\section*{Droplet lifetime with diffusive and interfacial resistance}

\textbf{Statement.} A spherical droplet of initial radius $a_0$ evaporating into unbounded, stagnant gas has the lifetime
\begin{equation}
\tau=\frac{1}{V_m\,\Delta C}\left(\frac{a_0^2}{2D}+\frac{4a_0}{\alpha\bar c}\right),\qquad \Delta C=C_{\mathrm{eq}}-C_\infty>0 .
\label{eq:life}
\end{equation}
Here $V_m$ is the liquid molar volume, $D$ the vapour diffusivity, $\alpha$ the evaporation coefficient and $\bar c=\sqrt{8k_BT/(\pi m)}$ the mean speed of vapour molecules of mass $m$. $C_{\mathrm{eq}}$ and $C_\infty$ are the equilibrium and far-field vapour concentrations.

\textbf{Premises.} The system is isothermal, the vapour is dilute, and its concentration field is steady at each instant. All parameters are constant, including $C_{\mathrm{eq}}$ as the droplet shrinks. Diffusion holds up to the surface. Vapour there strikes the liquid with a Maxwellian distribution at rest, and a fraction $\alpha$ condenses. Emission from the liquid is independent of the vapour concentration at the surface.

\textbf{Chain model.} Three concentration sites in a chain suffice: $C_{\mathrm{eq}}$, the vapour at the surface $C_s$, and $C_\infty$. Only $C_s$ is unknown. With the outward molar flux $J$ counted positive, the two links obey
\begin{equation}
J=k_i(C_{\mathrm{eq}}-C_s)=k_d(C_s-C_\infty),\qquad k_i=\frac{\alpha\bar c}{4},\quad k_d=\frac{D}{a}.
\label{eq:chain}
\end{equation}

\textbf{Proof.} The one-sided Maxwellian flux is $\bar cC_s/4$. Condensation therefore removes $\alpha\bar cC_s/4$, and emission, being independent of $C_s$, equals its value at the balance $C_s=C_{\mathrm{eq}}$, namely $\alpha\bar cC_{\mathrm{eq}}/4$. The difference gives $k_i$. In the gas, the steady radial field that tends to $C_\infty$ is $C(r)=C_\infty+(C_s-C_\infty)a/r$. Its flux at $r=a$ is $D(C_s-C_\infty)/a$, which gives $k_d$. The single number $C_s$ fixes the whole field, so the chain reproduces the flux of the continuous problem. Eliminating $C_s$ yields
\begin{equation}
C_s=\frac{k_iC_{\mathrm{eq}}+k_dC_\infty}{k_i+k_d},\qquad
J=\frac{\Delta C}{a/D+4/(\alpha\bar c)} .
\end{equation}
The liquid mole balance is $\mathrm{d}a/\mathrm{d}t=-V_mJ$. Separating variables and integrating from $a_0$ to $0$ gives Eq.~(\ref{eq:life}). Integrating from $a$ to $0$ instead gives
\begin{equation}
a(t)=-b+\sqrt{b^2+2DV_m\Delta C\,(\tau-t)},\qquad b=\frac{4D}{\alpha\bar c}.
\end{equation}
The two terms of Eq.~(\ref{eq:life}) are equal at $a_0=a_\times=8D/(\alpha\bar c)$. For $a_0/a_\times\to\infty$ the lifetime approaches the quadratic diffusive term; for $a_0/a_\times\to0$ it approaches the linear interfacial term.

\textbf{Numbers.} Consider a model triethylborate droplet, B(OC$_2$H$_5$)$_3$, with molecular mass 146 amu and diameter 10 $\mu$m, at 300 K and 100 kPa. The assumed parameters are $D=$ 6 mm$^2$/s, $\alpha=$ 0.1, $V_m=$ 170 cm$^3$/mol, $C_{\mathrm{eq}}=$ 0.5 mol/m$^3$ and $C_\infty=$ 0.1 mol/m$^3$. For an ideal gas the vapour mole fraction is then at most 0.0125.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Model value\\
\hline
$\bar c$ & 209 m/s\\
$k_i$ & 5.21 m/s\\
$k_d$ at $a_0$ & 1.20 m/s\\
$C_s$ at $a_0$ & 0.425 mol/m$^3$\\
$a_\times$ & 2.30 $\mu$m\\
Diffusive part of $\tau$ & 30.6 ms\\
Interfacial part of $\tau$ & 14.1 ms\\
\hline
\end{tabular}
\end{center}

\textbf{Comparison.} Solving Eq.~(\ref{eq:chain}) at each radius and integrating $1/(V_mJ)$ numerically from $0$ to $a_0$ gives 44.738 ms. The general statement, Eq.~(\ref{eq:life}), gives 44.738 ms. Since $a_0>a_\times$, diffusion contributes the larger part of this model lifetime.

The full lifetime of Eq.~(\ref{eq:life}) is compared with its diffusive and interfacial terms alone as the initial radius $a_0$ varies, with $T=$ 300 K, $D=$ 6 mm$^2$/s, $\alpha=$ 0.1 and the other model parameters held at the values above. It follows the linear interfacial term for small droplets and the quadratic diffusive term for large ones. At $a_\times=$ 2.30 $\mu$m, where the two terms cross, the full lifetime is twice either term, so neither limit suffices there.

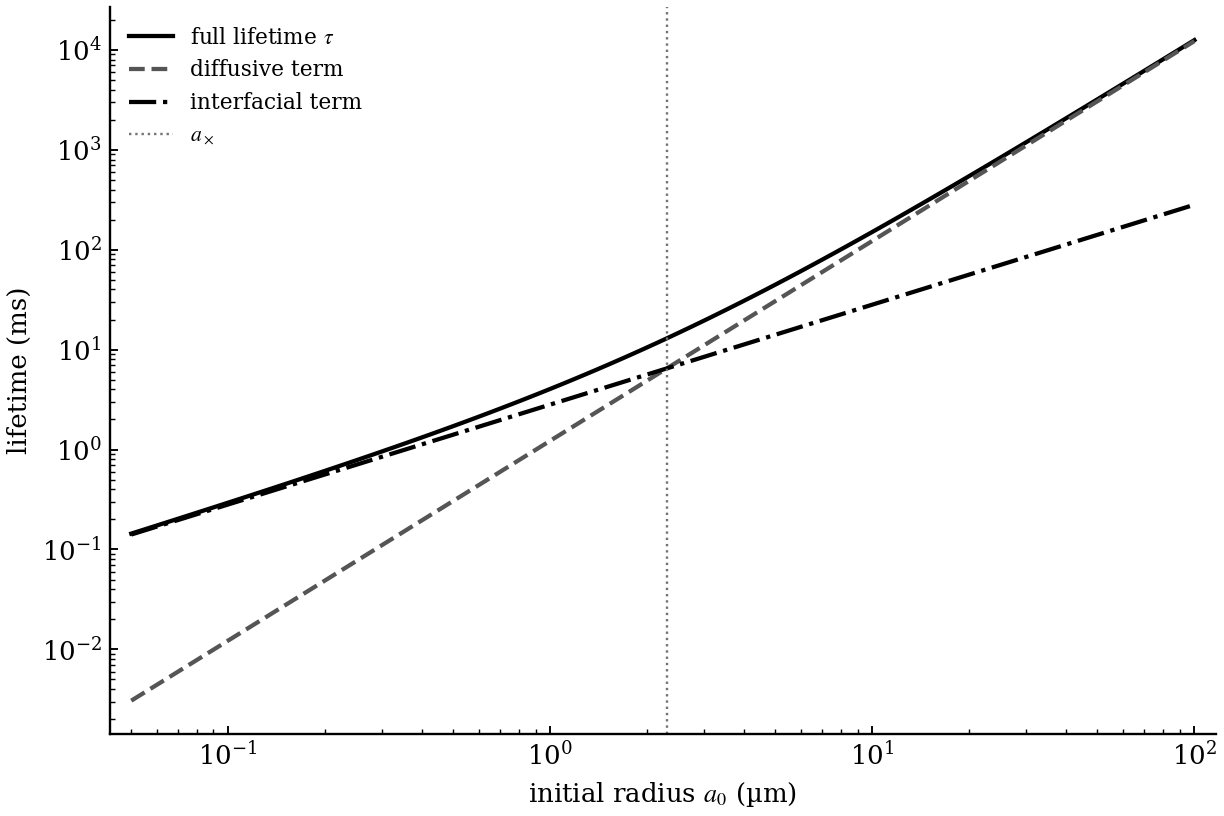

